The three gap series calculated for two 100 nm top contacts on a monolayer MoS₂ channel are parallel (Fig. 1a). Their slope gives the channel sheet resistance $R_s$ but carries no information on the sheet resistance $R_k$ beneath the metal, which enters only through the offset. Half the magnitude of the extrapolated intercept defines a length $\ell_0$. A second length, the transfer length $L_T$ over which current passes into the metal, is accessible on a single contact of length $L$: the ratio of its front resistance $R_c$ to its end resistance $R_e$ is $\cosh(L/L_T)$.

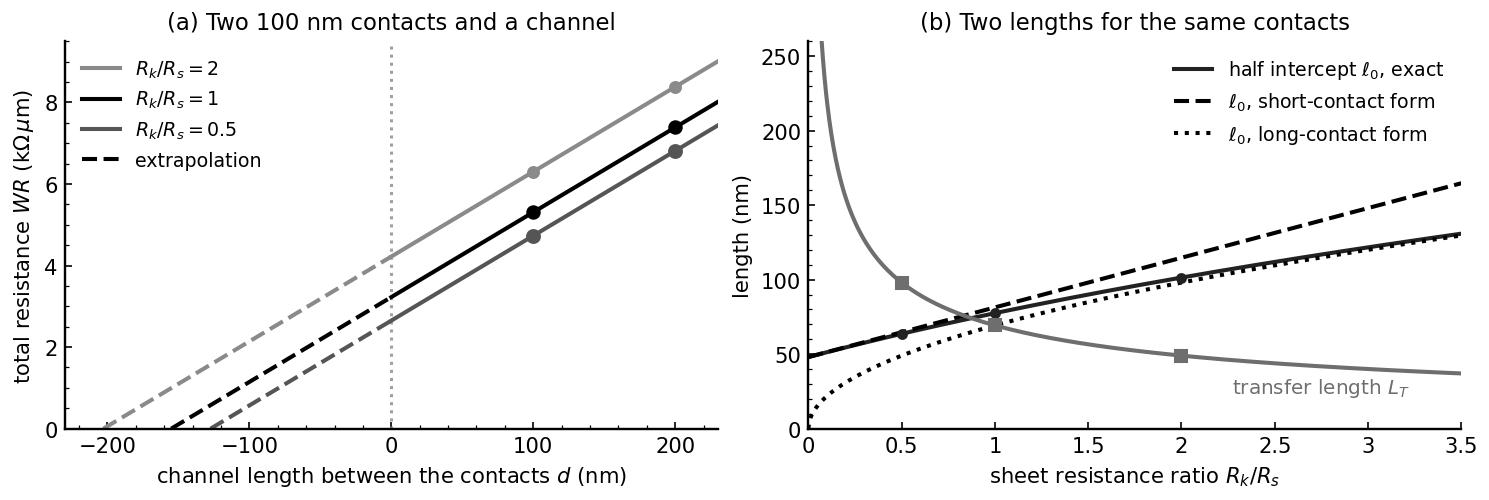

**Figure 1.** Intercept and transfer lengths from a transmission-line model with $L=100$ nm, interface resistivity $\rho=10^{-6}\ \Omega\,\mathrm{cm^2}$ and $R_s=20.8$ kΩ per square (rough typical values for MoS₂ at 300 K). **(a)** Width-normalized total resistance against channel length for three ratios $R_k/R_s$; dashed segments extrapolate to zero resistance, and points mark gaps of 100 and 200 nm. **(b)** Exact $\ell_0$ (solid black), its short-contact form $(\rho/L+R_kL/3)/R_s$ (dashed) and long-contact form $\sqrt{\rho R_k}/R_s$ (dotted), with $L_T=\sqrt{\rho/R_k}$ (grey). Circles and squares mark the cases in (a). $\rho$ and $R_s$ are held fixed throughout.

The two lengths respond oppositely to $R_k$ (Fig. 1b), and together they determine both contact parameters:

$$\frac{R_k}{R_s}=\frac{\ell_0}{L_T}\tanh\frac{L}{L_T},\qquad \rho=R_s\,\ell_0L_T\tanh\frac{L}{L_T}.$$

The uppermost line in Fig. 1a illustrates the inversion. Half its intercept is about twice the length marked by the rightmost grey square in Fig. 1b, which lies near 50 nm. With $\tanh 2=0.96$, the first relation returns $R_k/R_s\approx1.9$, consistent with the input within reading accuracy. The second returns $\rho\approx1.0\times10^{-6}\ \Omega\,\mathrm{cm^2}$, whereas equating $\ell_0$ with $L_T$ and using $\rho=R_s\ell_0^2$ would double it. Equality of the two lengths does not imply an unmodified sheet under the metal. It requires $R_k/R_s=\tanh(L/L_T)$, which is below unity for any finite contact; inserting the length at which the two solid curves cross gives 0.87, the abscissa of the crossing. The intercept and end measurements thus separate a change in the covered sheet from a change in the interface, provided that the contact is ohmic, the metal is an equipotential and $L$ does not exceed a few $L_T$, beyond which $R_e$ becomes too small for a reliable ratio.